A core-shell quantum dot has a core of radius $R = 14$ Å and a shell of thickness $H$. Its electron can lower its energy by moving into the shell, whose conduction edge lies 0.32 eV below that of the core. Suppose the electron level $E_e$ is known and the shell thickness is wanted. A particle-in-a-sphere formula can be inverted in one line, but how many ångströms does the shortcut cost?

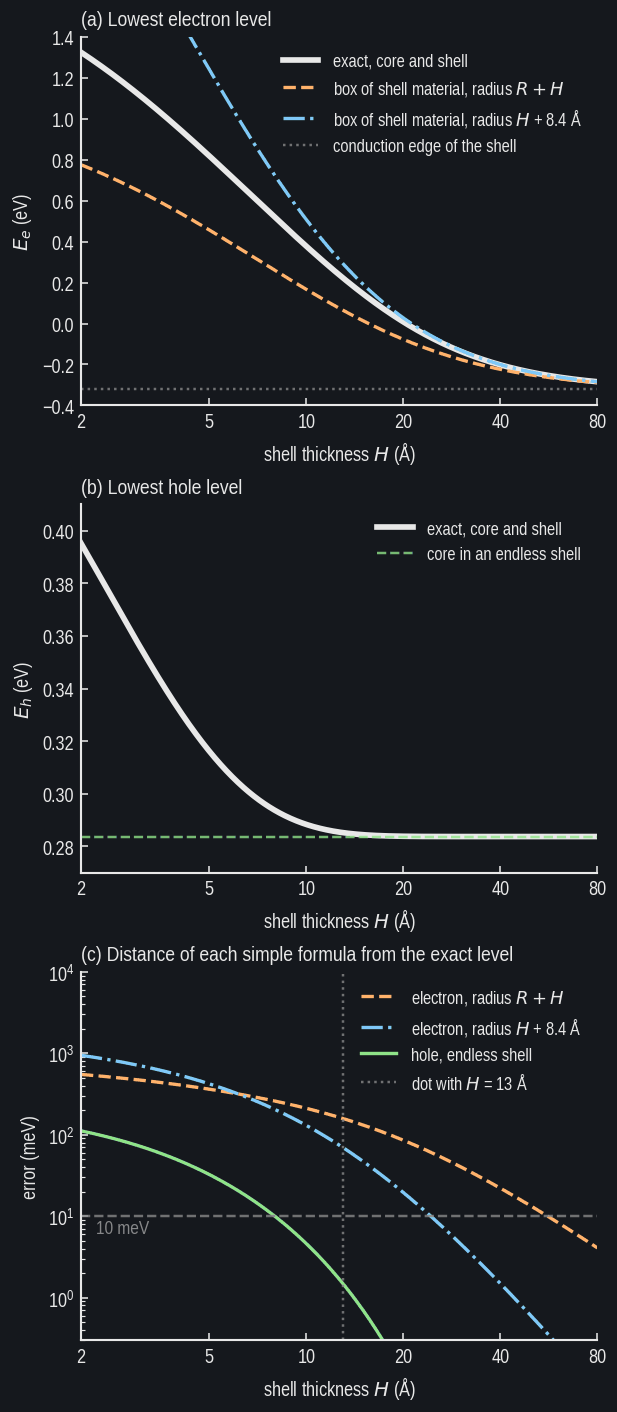

The white curves solve a spherical effective-mass model with parabolic bands, no strain and a hard outer wall. The errors below are therefore departures from that model, not from a measured dot.

Both shortcuts for the electron have the same form,

$$E = V_c + \frac{\hbar^2\pi^2}{2m\,a^2},$$

where $V_c$ is the conduction edge of the shell (dotted in panel a), $m$ the electron mass in the shell and $a$ the radius of the box. The orange curve takes $a = R + H$, the blue one $a = H + 8.4$ Å. The shorter radius has a physical reason: for an electron near the shell edge the core is a barrier. Seen from the shell, the wave behaves as if it started from zero 8.4 Å beneath the interface, not at the centre of the dot.

**Readings**

- In panel c, the blue curve falls through the 10 meV line at $H = 24.5 \pm 0.5$ Å.
- At that thickness in panel a, the white curve stands $0.25 \pm 0.02$ eV above the dotted edge.

**From energy to thickness**

Differentiating the box formula gives the sensitivity of the level to the shell:

$$\left|\frac{dE}{dH}\right| = \frac{2(E - V_c)}{a} \approx \frac{2 \times 0.25\ \text{eV}}{32.9\ \text{Å}} \approx 15\ \text{meV/Å}.$$

An energy error of 10 meV thus becomes a thickness error of

$$\delta H \approx \frac{10\ \text{meV}}{15\ \text{meV/Å}} \approx 0.7 \pm 0.1\ \text{Å}.$$

The uncertainty comes mostly from reading the height in panel a. The sign follows from the order of the curves: blue lies above white, so it reaches a given energy only at a larger $H$, and the inferred shell is slightly too thick.

**The same test for the full radius**

No new reading is needed for orange. At any given energy both formulas return the same $a$, so their inferred thicknesses always differ by $14 - 8.4 = 5.6$ Å. For the dot just considered, orange errs by $0.7 - 5.6 = -4.9$ Å, with the same reading uncertainty of 0.1 Å. It makes the shell too thin by more than one atomic layer of a typical II–VI semiconductor.

Now find where the orange curve in panel c reaches 10 meV, and go to that thickness in panel a. White and blue have merged there, so almost the whole 5.6 Å offset remains as orange's thickness error. Its energy error has become small because the level hardly responds to the shell any more, not because the formula has found the right radius. With growing $H$, orange gets better at predicting the energy and slightly worse at returning the thickness.

**Where each formula is good enough**

- **Electron energy to 10 meV:** the blue formula serves from about 25 Å to the end of the plot at 80 Å. Orange joins it only beyond the crossing you have just located.
- **Shell thickness to 1 Å, from a known electron level:** the blue formula serves over the same range, 25–80 Å, and its error shrinks as the shell grows. Orange does not qualify there at all.
- **Hole energy to 10 meV:** treating the shell as endless suffices from about 8 Å. The flat part of panel b shows the price: the hole level then says almost nothing about how thick the shell is.

The dot marked at 13 Å falls between these ranges. Its hole can be treated with the simple formula, while its electron needs the full core-shell solution.